# How much overdrive brings a silicon transistor close to its velocity-saturated $f_T$?

In the transistor model used here, the cutoff frequency $f_T$ rises with gate overdrive towards a ceiling set by the saturated carrier velocity. This guide derives the rise from a velocity law and a charge law, then inverts it to give the overdrive for any chosen fraction of the ceiling. At each **Predict** prompt, cover the lines below it and write down your answer before reading on.

## Premises and conventions

The device is an n-channel transistor of width $W$ and channel length $L$. Position $x$ runs from the source, $x=0$, to the drain, $x=L$. All potentials are measured from the source, and the drain current $I$ is positive into the drain.

1. **Overdrive.** $V=V_{GS}-V_T>0$, with a constant threshold voltage $V_T$. A change in gate voltage is therefore an equal change in $V$.
2. **Charge.** Where the channel potential is $\varphi(x)$, the mobile charge per area has magnitude $C_{ox}(V-\varphi)$. Here $C_{ox}$ is the gate capacitance per area, and any variation of body charge along the channel is left out of the model.
3. **Velocity.** With $F=d\varphi/dx$ the magnitude of the field along the channel, the carrier speed is
$$v(F)=\frac{\mu F}{1+F/E_c}\quad(F\le E_c),\qquad v(F)=v_s\quad(F\ge E_c).$$
The mobility $\mu$ and the saturated velocity $v_s$ are constants. Current flows by drift alone.
4. **Saturation.** Once the field at the drain end reaches $E_c$, a further increase in drain voltage leaves $I$ and the channel length $L$ unchanged.
5. **Capacitance.** The small-signal gate capacitance is fixed at $C_g=WLC_{ox}$ and lies entirely between gate and source. Series resistances and all other capacitances are zero, and the drain current follows the gate voltage without delay.

**Predict.** The two branches of the velocity law must meet at $F=E_c$. What does this require of $E_c$?

At $F=E_c$ the first branch gives $\mu E_c/2$. Setting this equal to $v_s$ gives
$$E_c=\frac{2v_s}{\mu}.$$

The product $E_cL$ is a voltage, denoted by $V_c$:
$$V_c=E_cL=\frac{2v_sL}{\mu}.$$

## Step 1: the current before saturation

The current through any cross-section is width times charge per area times speed:
$$I=WC_{ox}(V-\varphi)\,\frac{\mu F}{1+F/E_c}.$$

In steady state $I$ is the same at every $x$. Multiply by the denominator and write $F=d\varphi/dx$:
$$I\left(1+\frac{1}{E_c}\frac{d\varphi}{dx}\right)=\mu WC_{ox}(V-\varphi)\frac{d\varphi}{dx}.$$

**Predict.** Integrate both sides from source to drain, where $\varphi$ goes from $0$ to $V_D$. What multiplies $I$ on the left?

The first term integrates to $L$ and the second to $V_D/E_c$. Hence
$$I\left(L+\frac{V_D}{E_c}\right)=\mu WC_{ox}\left(VV_D-\frac{V_D^2}{2}\right).\tag{1}$$

This relation holds as long as the field is at most $E_c$ throughout the channel.

## Step 2: where the field first reaches $E_c$

**Predict.** As the drain voltage rises, which end of the channel reaches $E_c$ first?

Current continuity gives the speed as $v=I/[WC_{ox}(V-\varphi)]$. As $\varphi$ grows towards the drain, the denominator shrinks and $v$ grows. On the first branch,
$$\frac{dv}{dF}=\frac{\mu}{(1+F/E_c)^2}>0,$$
so a larger speed means a larger field. The field is therefore largest at the drain end, and that end reaches $E_c$ first.

At this onset the carriers at the drain end move at $v_s$, and the charge there is $C_{ox}(V-V_D)$. The current is thus also
$$I=WC_{ox}v_s(V-V_D).\tag{2}$$

Equations (1) and (2) contain two unknowns, $I$ and $V_D$. Insert (2) into (1), cancel $WC_{ox}$, and use $v_s=\mu E_c/2$:
$$\frac{\mu E_c}{2}(V-V_D)\left(L+\frac{V_D}{E_c}\right)=\mu\left(VV_D-\frac{V_D^2}{2}\right).$$

Multiply by $2/\mu$ and take $E_c$ into the second bracket:
$$(V-V_D)(V_c+V_D)=2VV_D-V_D^2.$$

**Predict.** Expand the left side. Which power of $V_D$ drops out?

The expansion is
$$VV_c+VV_D-V_cV_D-V_D^2=2VV_D-V_D^2.$$
The squares cancel and leave the linear equation $VV_c=(V+V_c)V_D$. Its one solution is
$$V_{D,\text{sat}}=\frac{VV_c}{V+V_c}.\tag{3}$$

This is indeed the onset. At $V_D=0$ the drain-end speed is zero, and it varies continuously with $V_D$. Since it equals $v_s$ at one drain voltage alone between $0$ and $V$, it stays below $v_s$ until that voltage is reached.

## Step 3: the saturated current

Put (3) into (2). The charge factor becomes
$$V-V_{D,\text{sat}}=V\left(1-\frac{V_c}{V+V_c}\right)=\frac{V^2}{V+V_c},$$
and therefore
$$I=WC_{ox}v_s\,\frac{V^2}{V+V_c}.\tag{4}$$

By premise 4, this current also holds for every $V_D>V_{D,\text{sat}}$.

## Step 4: the transconductance

The transconductance $g_m$ is the derivative of $I$ with respect to gate voltage at fixed drain voltage. With $V_D$ strictly above $V_{D,\text{sat}}$, a sufficiently small gate change keeps the device in saturation. There $I$ depends on $V$ alone, so $g_m=dI/dV$.

**Predict.** Should $g_m$ be obtained by dividing (4) by $V$, or by differentiating it? Would the two results agree?

The definition requires the derivative. The quotient rule gives
$$g_m=WC_{ox}v_s\,\frac{V[2(V+V_c)-V]}{(V+V_c)^2}=WC_{ox}v_s\,\frac{V^2+2VV_c}{(V+V_c)^2}.$$

Complete the square in the numerator, $V^2+2VV_c=(V+V_c)^2-V_c^2$. Then
$$g_m=WC_{ox}v_s\left[1-\left(\frac{V_c}{V+V_c}\right)^2\right].\tag{5}$$

Division would instead have given
$$\frac{I}{V}=WC_{ox}v_s\left[1-\frac{V_c}{V+V_c}\right].$$

The two differ by a square. Define
$$s=\frac{V_c}{V+V_c},\qquad 0<s<1.$$
The ratio $I/V$ falls short of $WC_{ox}v_s$ by the fraction $s$, while $g_m$ falls short by $s^2$. Since $s^2<s$, the transconductance is closer to this common limit at every finite overdrive.

## Step 5: from transconductance to $f_T$

The cutoff frequency $f_T$ is the frequency at which the small-signal current gain has magnitude one, with the drain held at constant voltage. Let the gate voltage have a small sinusoidal part of amplitude $v_g$ and angular frequency $\omega$. By premise 5, the gate current has amplitude $\omega C_gv_g$ and the drain current has amplitude $g_mv_g$. The gain magnitude is
$$\left|\frac{i_d}{i_g}\right|=\frac{g_m}{\omega C_g}.$$

Setting it to one at $\omega=2\pi f_T$ gives $f_T=g_m/(2\pi C_g)$.

**Predict.** Which device quantities cancel when (5) and $C_g=WLC_{ox}$ are inserted?

Both $W$ and $C_{ox}$ cancel:
$$\boxed{f_T=\frac{v_s}{2\pi L}\left[1-\left(\frac{V_c}{V+V_c}\right)^2\right]},\qquad V_c=\frac{2v_sL}{\mu}.\tag{6}$$

## Step 6: check both ends of the curve

**Predict.** What does (6) become at very large and at very small overdrive? Which of the two limits contains the mobility?

As $V\to\infty$ at fixed $L$, the fraction $s$ goes to zero and
$$f_T\to f_\infty=\frac{v_s}{2\pi L}.$$
This is the velocity-saturated value. A carrier moving at $v_s$ covers $L$ in the time $\tau=L/v_s$, so $f_\infty=1/(2\pi\tau)$. The mobility has dropped out.

For $V\ll V_c$, write the bracket in (6) as $(V^2+2VV_c)/(V+V_c)^2$. Its leading term is $2(V/V_c)$, so
$$f_T\simeq\frac{v_s}{\pi L}\,\frac{V}{V_c}=\frac{\mu V}{2\pi L^2}.\tag{7}$$
Here $v_s$ has dropped out. The start of the curve is governed by mobility, and its ceiling by saturated velocity.

Between these ends the slope is
$$\frac{df_T}{dV}=2f_\infty\,\frac{V_c^2}{(V+V_c)^3}>0.$$
The curve rises throughout, with a slope that decreases as $V$ grows. Because $s>0$ at every finite $V$, the ceiling is approached from below and not reached.

## Step 7: the overdrive for a chosen fraction

Let $\eta=f_T/f_\infty$ be the wanted fraction, with $0<\eta<1$.

**Predict.** Solve $\eta=1-s^2$ for $V$. Which sign of the square root applies?

Since $s$ is positive, the positive root applies:
$$\frac{V_c}{V+V_c}=\sqrt{1-\eta}.$$
Inverting both sides and solving for $V$ gives
$$\boxed{V_\eta=\frac{2v_sL}{\mu}\left(\frac{1}{\sqrt{1-\eta}}-1\right)}.\tag{8}$$

For comparison, ask when $I$ reaches the same fraction $\eta$ of $WC_{ox}v_sV$, the current that the full charge $C_{ox}V$ would carry at $v_s$. From (4), this requires $V/(V+V_c)=\eta$, or $V=V_c\,\eta/(1-\eta)$. The two conditions give:

| Fraction $\eta$ | $V/V_c$ for $f_T=\eta f_\infty$ | $V/V_c$ for $I=\eta WC_{ox}v_sV$ |
|---|---|---|
| 0.556 | 0.50 | 1.25 |
| 0.750 | 1.00 | 3.00 |
| 0.889 | 2.00 | 8.00 |

An overdrive equal to $V_c$ already gives three quarters of the ceiling in $f_T$, although the current is then half of $WC_{ox}v_sV$.

The curve for $f_T$ rises more steeply at first and crosses the three-quarters line at $V=V_c$, whereas the curve for the current crosses it only at $V=3V_c$. Plotted against $V/V_c$ are the two fractions $f_T/f_\infty$ and $I/(WC_{ox}v_sV)$, which in this scaled form hold for any fixed $\mu$, $v_s$ and $L$. Beyond the crossings both curves flatten, so each further step towards the ceiling costs more overdrive.

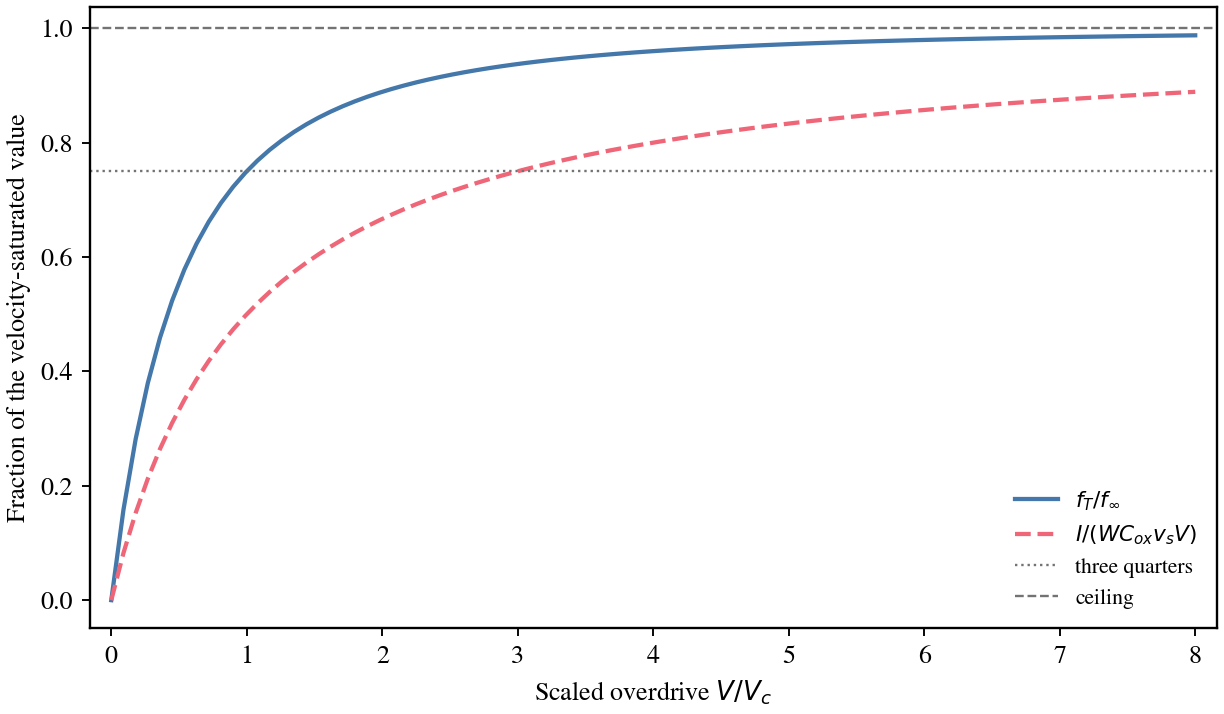

**Predict.** You have reached some overdrive $V$ and want to cut the remaining shortfall $1-\eta$ to a quarter. What is the new overdrive?

The shortfall is $s^2$, so $s$ must be halved. This requires $V+V_c$ to double, and the new overdrive is $V+(V+V_c)$.

## Step 8: what happens when the channel is shortened

**Predict.** Keep $\mu$, $v_s$ and $\eta$ fixed and halve $L$. What happens to the ceiling and to the overdrive needed?

The ceiling $f_\infty$ varies as $1/L$ and doubles. The overdrive $V_\eta$ varies as $L$ and halves. Their product is independent of channel length:
$$f_\infty V_\eta=\frac{v_s}{2\pi L}\,\frac{2v_sL}{\mu}\left(\frac{1}{\sqrt{1-\eta}}-1\right)=\frac{v_s^2}{\pi\mu}\left(\frac{1}{\sqrt{1-\eta}}-1\right).$$

Raising the mobility at fixed $v_s$ and $L$ also lowers $V_\eta$, but leaves $f_\infty$ where it was. In this model, higher mobility brings the ceiling within reach of a smaller overdrive without lifting it.

## Numerical illustration: a model SOI transistor

Take a model silicon-on-insulator (SOI) device with channel length $L=$ 130 nm and overdrive $V=$ 0.5 V. Its assumed mobility is $\mu=$ 300 cm²/(V s), and its assumed saturated velocity is $v_s=$ 10⁷ cm/s. The results below belong to this model.

**Predict.** Before calculating, decide which voltage the overdrive should be compared with.

The comparison is with $V_c$. The velocity law gives $E_c=2v_s/\mu=$ 6.67 × 10⁴ V/cm, and hence $V_c=E_cL=$ 0.867 V. The overdrive is smaller than this, so by the table the device lies below three quarters of its ceiling.

The remaining quantities follow in order:

| Quantity | Formula | Value |
|---|---|---|
| Onset of saturation | $V_{D,\text{sat}}=VV_c/(V+V_c)$ | 0.317 V |
| Ceiling | $f_\infty=v_s/(2\pi L)$ | 122 GHz |
| Ratio $s$ | $V_c/(V+V_c)$ | 0.634 |
| Fraction reached | $\eta=1-s^2$ | 0.598 |
| Cutoff frequency | $f_T=\eta f_\infty$ | 73.2 GHz |

The drain voltage must exceed the first entry for these results to apply. The device then reaches more than half of its ceiling.

The low-overdrive line (7), if used at this bias, would give 141 GHz. That lies above the ceiling, so the full expression (6) is needed here.

Now set the target at $\eta=$ 0.9. Equation (8) gives $V_\eta=$ 1.87 V, which is 3.75 times the overdrive in use. Reaching this target raises $f_T$ from 73.2 GHz to 110 GHz, a factor of 1.51. In this model, the required overdrive therefore grows by a larger factor than the cutoff frequency it buys.